\section*{How many sheath edges belong to one central plasma?}

A plasma contains electrons, one species of singly charged negative ion and one species of singly charged positive ion of mass $M$. The electron and negative-ion temperatures are $T_e$ and $T_-$. The potential $\Phi$ is zero at the centre and falls toward the wall. The text uses
\begin{equation}
\gamma=\frac{T_e}{T_-}>1,\qquad \alpha=\frac{n_-}{n_e},\qquad \eta=-\frac{e\Phi}{k_BT_e}\ge 0,\qquad c_s=\sqrt{\frac{k_BT_e}{M}} .
\end{equation}
Subscripts $0$ and $s$ mark the centre and the sheath edge. Four premises hold throughout.
\begin{itemize}
\item Electrons and negative ions are in Boltzmann equilibrium with the potential.
\item Positive ions start at rest at $\eta=0$ and move without collisions. None are created further out.
\item The presheath, which is the region between centre and sheath edge, is quasi-neutral: $n_+=n_e+n_-$.
\item The sheath edge lies where the Bohm criterion holds with the equality sign.
\end{itemize}
The question is whether a given $\alpha_0$ fixes $\alpha_s$. Cover each solution until you have answered the prediction in front of it.

\subsection*{Problem 1. The electronegativity along the way}

Find $\alpha$ as a function of $\eta$.

\textbf{Predict.} Both negative species are repelled by the falling potential. Which one is thinned out faster, and does $\alpha$ rise or fall toward the edge?

\textbf{Solution.} The Boltzmann relations are
\begin{equation}
n_e=n_{e0}\,e^{-\eta},\qquad n_-=n_{-0}\,e^{-\gamma\eta}.
\end{equation}
The factor $\gamma$ appears because the potential energy $k_BT_e\eta$ is divided by $k_BT_-$ for the negative ions. The ratio of the two densities is
\begin{equation}
\alpha=\alpha_0\,e^{-(\gamma-1)\eta}.
\label{eq:alpha}
\end{equation}
Since $\gamma>1$, the colder negative ions are thinned out faster, and $\alpha$ falls toward the edge. To find $\alpha_s$ we need the potential drop $\eta_s$, and for that we need the speed at which the ions arrive.

\subsection*{Problem 2. The speed at the edge}

Let $w=u/c_s$ be the scaled speed of the positive ions. Find the smallest $w_s$ from which the potential can leave the quasi-neutral state without oscillating in space.

\textbf{Predict.} Negative ions respond more strongly to a change of potential than electrons do. Do they raise or lower the required speed?

\textbf{Solution.} Put $\chi=\eta-\eta_s$ and follow the three densities a short distance into the sheath. The sheath is taken as thin, so the positive-ion flux density is constant across it. Energy conservation gives $w^2=w_s^2+2\chi$, and therefore
\begin{equation}
n_+=n_{es}(1+\alpha_s)\left(1+\frac{2\chi}{w_s^2}\right)^{-1/2}.
\end{equation}
With $n_e=n_{es}e^{-\chi}$ and $n_-=\alpha_s n_{es}e^{-\gamma\chi}$, Poisson's equation reads
\begin{equation}
\frac{\varepsilon_0k_BT_e}{e^2}\,\frac{d^2\chi}{dx^2}=n_+-n_e-n_- .
\end{equation}
To first order in $\chi$ the right-hand side becomes
\begin{equation}
n_{es}\left[(1+\gamma\alpha_s)-\frac{1+\alpha_s}{w_s^2}\right]\chi .
\end{equation}
A negative bracket makes $\chi$ oscillate in space. The bracket must therefore not be negative, which is the Bohm criterion. Its equality sign marks the edge:
\begin{equation}
w_s^2=\frac{1+\alpha_s}{1+\gamma\alpha_s}.
\label{eq:bohm}
\end{equation}
For $\alpha_s>0$ and $\gamma>1$ this is less than 1, so negative ions lower the required speed.

\subsection*{Problem 3. From the edge back to the centre}

Combine the two results into a relation between $\alpha_0$ and $\alpha_s$.

\textbf{Predict.} Which quantity is easier to write explicitly: $\alpha_s$ in terms of $\alpha_0$, or $\alpha_0$ in terms of $\alpha_s$?

\textbf{Solution.} An ion that starts at rest and falls freely satisfies $\tfrac12Mu^2=k_BT_e\eta$, or $w^2=2\eta$. At the edge, equation \eqref{eq:bohm} gives
\begin{equation}
\eta_s=\frac{1+\alpha_s}{2(1+\gamma\alpha_s)} .
\label{eq:drop}
\end{equation}
Insert this into \eqref{eq:alpha} and solve for $\alpha_0$:
\begin{equation}
\alpha_0=A(\alpha_s),\qquad
A(\alpha)=\alpha\,\exp\!\left[\frac{(\gamma-1)(1+\alpha)}{2(1+\gamma\alpha)}\right].
\label{eq:A}
\end{equation}
The explicit direction runs from the edge to the centre: each $\alpha_s$ gives one $\alpha_0$. The reverse direction is unique if $A$ rises steadily, and it can fail if $A$ turns back.

\subsection*{Problem 4. The threshold}

For which $\gamma>1$ does at least one $\alpha_0$ have several values of $\alpha_s$?

\textbf{Predict.} The factor $\alpha$ in $A$ grows with $\alpha$, while the exponential shrinks. What should you compute to see which one wins?

\textbf{Solution.} Compare their relative rates of change through the logarithmic slope. The derivative of the fraction is
\begin{equation}
\frac{d}{d\alpha}\,\frac{1+\alpha}{1+\gamma\alpha}=-\frac{\gamma-1}{(1+\gamma\alpha)^2},
\end{equation}
so that
\begin{equation}
\frac{d\ln A}{d\ln\alpha}=1-\frac{(\gamma-1)^2}{2R(\alpha)},\qquad
R(\alpha)=\frac{(1+\gamma\alpha)^2}{\alpha}.
\label{eq:slope}
\end{equation}
The slope is smallest where $R$ is smallest.

\textbf{Predict again.} $R$ is large for very small and for very large $\alpha$. Where is its minimum?

Complete the square:
\begin{equation}
R=\left(\frac1{\sqrt\alpha}+\gamma\sqrt\alpha\right)^2
=4\gamma+\left(\frac1{\sqrt\alpha}-\gamma\sqrt\alpha\right)^2 .
\end{equation}
The minimum is $4\gamma$, at $\alpha=1/\gamma$. The slope becomes negative somewhere if and only if
\begin{equation}
(\gamma-1)^2>8\gamma .
\end{equation}
Both sides are positive and $\gamma>1$, so we may take the root. With $s=\sqrt\gamma$ this gives $s^2-2\sqrt2\,s-1>0$, hence $s>\sqrt2+\sqrt3$, and
\begin{equation}
\boxed{\;\gamma>5+2\sqrt6\approx 9.90\;}
\label{eq:threshold}
\end{equation}

It remains to connect the slope with the number of solutions. $A$ is continuous, tends to 0 as $\alpha\to0$ and grows without bound as $\alpha\to\infty$. Below the threshold its slope is positive everywhere. At the threshold the slope vanishes at the single point $\alpha=1/\gamma$ and is positive elsewhere. In both cases $A$ increases strictly, and every $\alpha_0>0$ has exactly one $\alpha_s$. Above the threshold $A$ rises, falls and rises again, so some values of $\alpha_0$ are met three times. Condition \eqref{eq:threshold} is thus necessary and sufficient for a multivalued edge when $\gamma>1$.

\subsection*{Problem 5. The window of central values}

Let $\gamma$ lie above the threshold. Which $\alpha_0$ have three edge solutions?

\textbf{Predict.} Does passing the threshold make every $\alpha_0$ multivalued, or a limited range?

\textbf{Solution.} The turning points of $A$ follow from setting the slope \eqref{eq:slope} to zero:
\begin{equation}
2\gamma^2\alpha^2-(\gamma^2-6\gamma+1)\alpha+2=0 .
\end{equation}
Its roots are
\begin{equation}
\alpha_\pm=\frac{\gamma^2-6\gamma+1\pm(\gamma-1)\sqrt{\gamma^2-10\gamma+1}}{4\gamma^2}.
\label{eq:turn}
\end{equation}
Coming from small $\alpha$, $A$ rises to a local maximum at $\alpha_-$, falls to a local minimum at $\alpha_+$, and then rises without bound. A horizontal line at height $\alpha_0$ cuts this curve three times if
\begin{equation}
A(\alpha_+)<\alpha_0<A(\alpha_-).
\label{eq:window}
\end{equation}
At either end of the window two cuts remain, and outside it there is one. The range is limited, so a test for multiple edges needs both $\gamma$ and $\alpha_0$.

The central value $\alpha_0=A(\alpha_s)$ is plotted against the edge value $\alpha_s$ for $\gamma=5$, for the threshold $\gamma=5+2\sqrt6$ and for $\gamma=20$. The first two curves rise without turning back, so each $\alpha_0$ has one edge. The third turns back, and any horizontal line between the two marked levels cuts it three times.

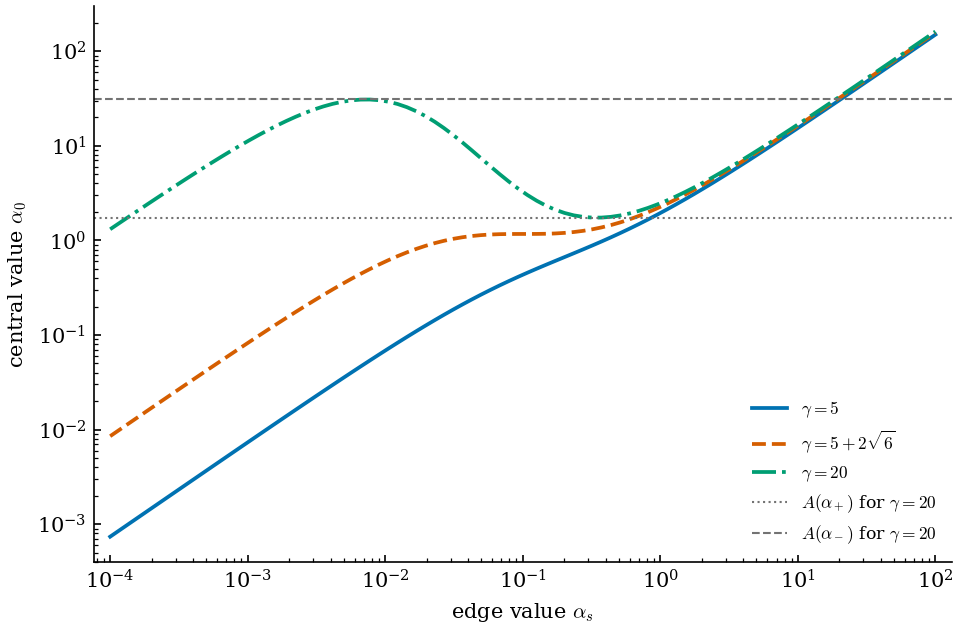

As $\gamma$ approaches the threshold from above, $\alpha_+$ and $\alpha_-$ merge at $1/\gamma=5-2\sqrt6$. There the exponent in \eqref{eq:A} equals $(\gamma-1/\gamma)/4=\sqrt6$. The window closes on
\begin{equation}
\alpha_0=(5-2\sqrt6)\,e^{\sqrt6}\approx 1.17.
\end{equation}

\subsection*{Problem 6. Which edge does the flow reach?}

Let $\alpha_0$ lie inside the window, and number the three edges by increasing potential drop, $\eta_1<\eta_2<\eta_3$. The positive ions now flow through a stream tube that narrows toward the edge, so their flux density increases along the tube from a starting value idealised as zero. The potential is continuous. Which edge ends the quasi-neutral region?

\textbf{Predict.} Along the potential drop the ions gain speed, but their quasi-neutral density falls. What happens to the product at a sheath edge?

\textbf{Solution.} In units of $n_{e0}c_s$, the flux density of a quasi-neutral flow is
\begin{equation}
G(\eta)=\left(e^{-\eta}+\alpha_0e^{-\gamma\eta}\right)\sqrt{2\eta}.
\end{equation}
With the local $\alpha$ from \eqref{eq:alpha}, its logarithmic derivative is
\begin{equation}
\frac{d\ln G}{d\eta}=\frac1{2\eta}-\frac{1+\gamma\alpha}{1+\alpha}
=\frac{1+\gamma\alpha}{(\gamma-1)\,\eta\,(1+\alpha)}\,\ln\frac{A(\alpha)}{\alpha_0}.
\label{eq:G}
\end{equation}
The second form follows from $\ln(\alpha/\alpha_0)=-(\gamma-1)\eta$. The derivative vanishes exactly where $A(\alpha)=\alpha_0$, so every edge solution is a stationary point of the flux density.

The signs follow from the shape of $A$. At the centre $A(\alpha_0)>\alpha_0$, and $G$ rises. As $\eta$ grows, $\alpha$ falls and $\ln(A/\alpha_0)$ changes sign at each edge solution. Hence $G$ has a maximum at $\eta_1$, a minimum at $\eta_2$ and a second maximum at $\eta_3$.

A continuous potential that passed $\eta_1$ would enter a range where $G$ falls, while the narrowing tube demands that it increase. The quasi-neutral flow therefore ends at $\eta_1$, the edge with the smallest drop and the largest $\alpha_s$.

\textbf{Predict again.} Beyond this edge the flux density stays at $G(\eta_1)$. What must hold for the space charge to remain positive?

In the thin sheath $n_+=n_{e0}G(\eta_1)/\sqrt{2\eta}$, and the negative particles have the total density $n_{e0}G(\eta)/\sqrt{2\eta}$. Their difference is
\begin{equation}
n_+-n_e-n_-=n_{e0}\,\frac{G(\eta_1)-G(\eta)}{\sqrt{2\eta}} .
\label{eq:charge}
\end{equation}
Beyond $\eta_1$, $G$ first falls to its minimum at $\eta_2$, then rises to the second maximum $G(\eta_3)$ and falls again. If $G(\eta_1)>G(\eta_3)$, it therefore stays below $G(\eta_1)$, and the charge is positive throughout the sheath.

\subsection*{Problem 7. An SF$_6$ plasma}

Apply the chain to a model SF$_6$ plasma with $\gamma=30$ and $\alpha_0=5$. Take SF$_5^+$, of mass $127$ amu, as the positive ion, and an assumed electron temperature $k_BT_e=3$ eV. Find the possible sheath edges and the one reached by the flow of Problem 6.

\textbf{Predict.} The temperature ratio lies above the threshold. Is that enough to announce three solutions?

\textbf{Solution.} It is not enough, because $\alpha_0$ must also lie in the window \eqref{eq:window}. Equation \eqref{eq:turn} gives the turning points
\begin{equation}
\alpha_-=0.00279,\qquad \alpha_+=0.398,
\end{equation}
and equation \eqref{eq:A} turns them into the window
\begin{equation}
1.91<\alpha_0<1870.
\end{equation}
The given $\alpha_0=5$ lies inside, so there are three solutions.

\textbf{Predict again.} Between which limits should you search for each root of $A(\alpha_s)=\alpha_0$?

The turning points separate the roots: one lies below $\alpha_-$, one between $\alpha_-$ and $\alpha_+$, and one above $\alpha_+$. The last also lies below $\alpha_0$, because the exponential in $A$ exceeds 1. Solving numerically in each interval, and using \eqref{eq:drop} and $u_s=c_s\sqrt{2\eta_s}$, gives the following table.

\begin{center}
\begin{tabular}{cccccc}
\hline
Edge & $\alpha_s$ & $\eta_s$ & Drop (V) & $u_s$ (m/s) & $G(\eta_s)$\\
\hline
1 & $2.58$ & $0.0228$ & $0.0685$ & $323$ & $0.747$\\
2 & $0.105$ & $0.133$ & $0.400$ & $779$ & $0.499$\\
3 & $2.52 \times 10^{-6}$ & $0.500$ & $1.50$ & $1510$ & $0.607$\\
\hline
\end{tabular}
\end{center}

The drops in volts and the speeds rest on the assumed $T_e$. The columns $\alpha_s$, $\eta_s$ and $G$ depend on $\gamma$ and $\alpha_0$ alone.

In the narrowing flow of Problem 6, the quasi-neutral region ends at edge 1. The table shows $G(\eta_1)>G(\eta_3)$, so by \eqref{eq:charge} the sheath that starts there has positive space charge throughout. The model plasma therefore enters its sheath with $\alpha_s=2.58$, and its positive ions arrive at $0.214$ times $c_s$.